# The infinite-mass limit of H₂⁺: scaling from discrete levels to a continuum

## One ratio controls the molecule

Take H₂⁺ with total momentum zero. Let $M$ be the proton mass, $\mathbf R$ the vector between the protons and $\mathbf r$ the electron position measured from their midpoint. With conjugate momenta $\mathbf P$ and $\mathbf p$, the protons carry $\pm\mathbf P-\mathbf p/2$ and the electron carries $\mathbf p$. Adding the three kinetic energies gives, in atomic units (energy $E_h$, length $a_0$, mass $m_e$),

$$H_\varepsilon=\frac{\varepsilon}{2}P^2+\frac12\left(1+\frac{\varepsilon}{4}\right)p^2-\frac1{r_A}-\frac1{r_B}+\frac1R,\qquad \varepsilon=\frac{m_e}{\mu},\quad \mu=\frac M2 .$$

Here $r_A$ and $r_B$ are the distances from the electron to the protons. Every energy is therefore $E_h$ times a function of $\varepsilon$. For H₂⁺, $\varepsilon$ = 0.00109.

## At zero ratio: a direct integral

At $\varepsilon=0$ no operator changes $\mathbf R$, so

$$H_0=\int^{\oplus}H(\mathbf R)\,d^3R .$$

Each fibre $H(\mathbf R)$ is the electronic Hamiltonian with clamped protons, including $1/R$. Its lowest eigenvalue is the surface $V_0(R)$.

**Spectrum.** $V_0$ is continuous, grows without bound as $R\to0$, and has the given minimum $V_{\min}$ of −0.6026 hartree. It takes every value from $V_{\min}$ upwards. By continuity, an energy window around any such value is reached on a set of $\mathbf R$ with positive volume. No fibre has spectrum below $V_{\min}$. Hence $\sigma(H_0)=[V_{\min},\infty)$.

**No normalisable eigenstates.** If $H_0\Psi=E\Psi$, then $E$ must be an eigenvalue of $H(\mathbf R)$ on a set of positive volume. Three facts exclude this:

- The two-centre problem separates in spheroidal coordinates. Each surface $V_n(R)$ with fixed separation quantum numbers and negative electronic energy is analytic for $R>0$.
- The electronic Hamiltonian is the average of two one-centre Hamiltonians with charge 2, each bounded below by $-2$. So $V_n\ge 1/R-2$, which diverges as $R\to0$. No surface is flat, and an analytic function that is not constant takes the value $E$ at countably many $R$, a set of zero volume.
- The Kato–Agmon–Simon theorem excludes positive electronic eigenvalues for this potential. A zero electronic eigenvalue would require $E=1/R$, which holds on a single sphere.

## A solvable model for small but finite ratio

Now restore the nuclear kinetic energy on the lowest surface, at zero angular momentum. The function $\chi=R\psi$ obeys a one-dimensional equation. Model the surface by a Morse curve and extend its coordinate $x=R-R_e$ to the whole line, where $R_e$ is the position of the minimum:

$$V(x)=V_{\min}+D\,(1-e^{-ax})^2 .$$

The separated limit, a hydrogen atom and a distant clamped proton, has energy $-1/2$ hartree. This fixes $D$ = 0.1026 hartree. The inverse length $a$ = 0.7 $a_0^{-1}$ is an assumed parameter, so the numbers below that depend on it belong to the model.

The model omits couplings between surfaces and diagonal corrections of order $\varepsilon$.

Set $y=ax$ and measure energy from the minimum in units of $D$, calling it $W$. The four quantities $\hbar,\mu,D,a$ leave one dimensionless number:

$$h_\eta=-\eta^2\frac{d^2}{dy^2}+(1-e^{-y})^2,\qquad \eta=\frac{\hbar a}{\sqrt{2\mu D}}\propto\sqrt{\varepsilon}.$$

For H₂⁺, $\eta$ = 0.0510. At $\eta=0$ the operator is multiplication by a curve with range $[0,\infty)$ and no flat part. It has the same kind of spectrum as $H_0$.

### Levels

Put $w=(2/\eta)e^{-y}$, $b=\sqrt{1-W}/\eta$ and $\psi=w^b e^{-w/2}f(w)$. The eigenvalue equation becomes Laguerre's:

$$wf''+(2b+1-w)f'+\left(\frac1\eta-b-\frac12\right)f=0 .$$

Decay at both ends requires $b>0$ and a polynomial $f$ of degree $v=0,1,\dots$, so $b=1/\eta-v-\tfrac12$ and

$$W_v=2\eta\left(v+\tfrac12\right)-\eta^2\left(v+\tfrac12\right)^2,\qquad v+\tfrac12<\frac1\eta .$$

## Small and large $\eta$

**Small $\eta$.** The leading term is harmonic, with spacing $2\eta$. The correction lowers the ground level by the fraction $\eta/4$. Since $\eta^2D$ is proportional to $\varepsilon$, this correction has the same order as the omitted diagonal terms. Its coefficient is the model's, not the full molecule's.

The spacing is $W_{v+1}-W_v=2\eta[1-\eta(v+1)]$. The lowest level lies below $\eta$, and the highest lies within $\eta^2$ of the dissociation limit $W=1$. So for $\eta\le1$ every point of $[0,1]$ is within $\eta$ of a level. As $\eta\to0$ the levels fill the interval, while each eigenfunction belongs to a finite $\eta$.

**Large $\eta$.** The ground state is bound by $1-W_0=(1-\eta/2)^2$. With $\delta=2-\eta$ this is $\delta^2/4$, and the decay constant in $y$ is $b\approx\delta/4$ to leading order. At $\eta\ge2$ no bound level remains. The model curve reaches this threshold at a reduced mass of 0.597 electron masses.

**Numbers.** Multiply the reduced mass of H₂⁺ by a factor and keep the curve fixed:

| Mass factor | $\eta$ | Ground level above minimum (meV) | First spacing (meV) | Bound levels | Harmonic width (pm) |
|---|---|---|---|---|---|
| 1 | 0.0510 | 141 | 270 | 20 | 12.1 |
| 16 | 0.0127 | 35.5 | 70.3 | 78 | 6.04 |
| 256 | 0.00319 | 8.89 | 17.7 | 314 | 3.02 |

The width is the standard deviation $\sqrt{\eta/2}/a$ of the harmonic ground-state density. It scales as $\mu^{-1/4}$, and the leading spacing as $\mu^{-1/2}$.

## Why the perturbation is singular

Test the operator with a normalised Gaussian $\phi_u$, centred at the minimum, whose density has variance $u$ in $y$. Using $\langle e^{-ky}\rangle=e^{k^2u/2}$,

$$\langle h_\eta\rangle=\frac{\eta^2}{4u}+1-2e^{u/2}+e^{2u}.$$

- **Narrow packet:** the potential part is $u+\tfrac74u^2+\dots$, and the kinetic part diverges as $1/u$.
- **Wide packet:** the potential part approaches $e^{2u}$, with leading correction $-2e^{u/2}$.

At $\eta=0$, narrowing the packet brings the energy towards zero, but no normalisable state attains it. At any fixed $\eta>0$, the same narrowing sends the energy to infinity. The limits $u\to0$ and $\eta\to0$ do not commute.

At finite mass the mean energy of the Gaussian packet has a minimum as a function of $u$, whereas at infinite mass it keeps falling as the packet narrows. The finite-mass curves are for the reduced mass of H₂⁺ multiplied by 1, 16 and 256, with the Morse curve held fixed at $D$ = 0.1026 hartree and $a$ = 0.7 $a_0^{-1}$. A larger mass moves the minimum to smaller $u$ and lower energy, but each of these curves still turns upwards on the narrow side.

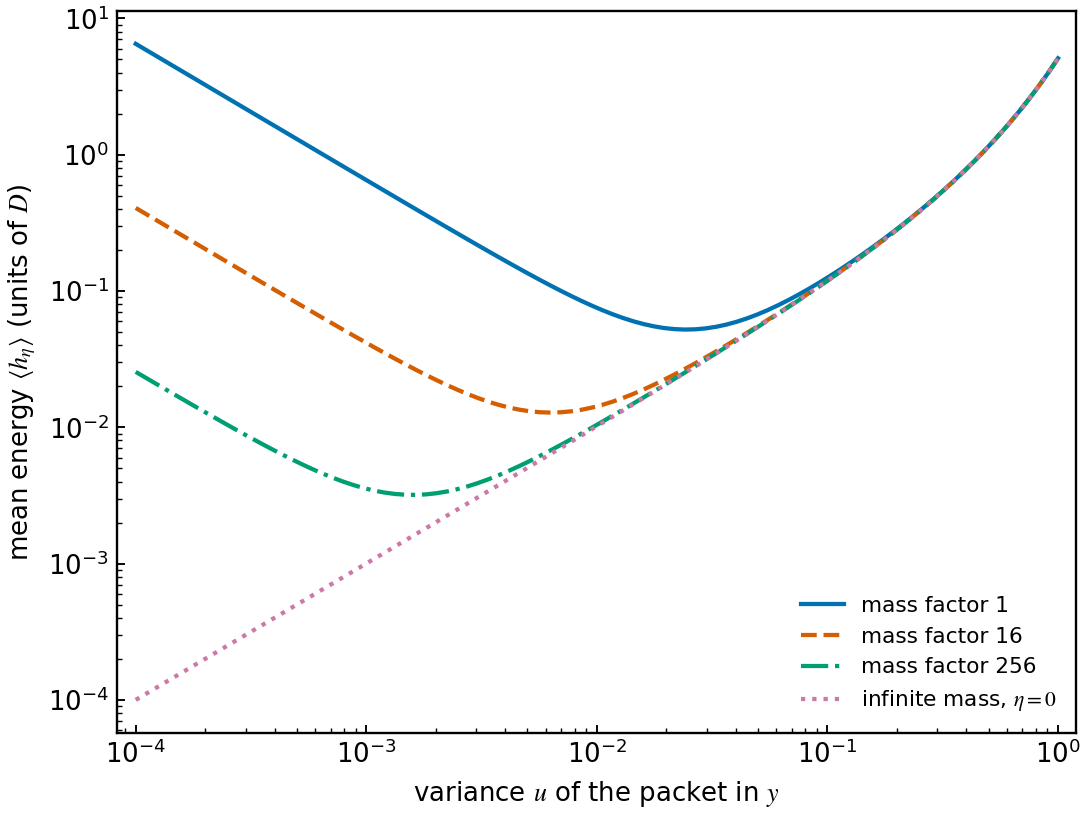

The norms show the same conflict. With $T=-d^2/dy^2$,

$$\|T\phi_u\|=\frac{\sqrt3}{4u}\to\infty,\qquad \|h_0\phi_u\|\to0\qquad(u\to0).$$

No constants $\alpha,\beta$ can therefore satisfy $\|T\phi\|\le\alpha\|h_0\phi\|+\beta\|\phi\|$ for all these packets. The kinetic energy is not bounded relative to $h_0$, however small its prefactor $\eta^2$. A perturbation series that starts from a normalisable eigenstate of $h_0$ has no starting state.

## Where the crossovers lie

1. **Kinetic against potential energy.** The terms $\eta^2/(4u)$ and $u$ are equal at $u=\eta/2$, which also minimises their sum. This gives the widths in the table.
2. **Harmonic against anharmonic packet.** The term $\tfrac74u^2$ equals $u$ at $u=4/7$, a width of 57.1 pm.
3. **Even against closing spacing.** The spacing falls to half of $2\eta$ at $v+1=1/(2\eta)$, which is 9.80 for H₂⁺.
4. **Resolved against unresolved levels.** An energy resolution $\Delta$ equals the leading spacing at $\eta=\Delta/(2D)$. For $\Delta=k_BT$ at 300 K, the reduced mass must grow by a factor of 121.
5. **Bound against unbound.** The last level disappears at $\eta=2$.

For H₂⁺ itself the model places the ground level at -0.5974 hartree, above the bottom of the clamped-nuclei continuum at −0.6026 hartree. In the infinite-mass limit that gap closes as $\sqrt{\varepsilon}$, and the bound state narrows to zero width without converging to an eigenstate.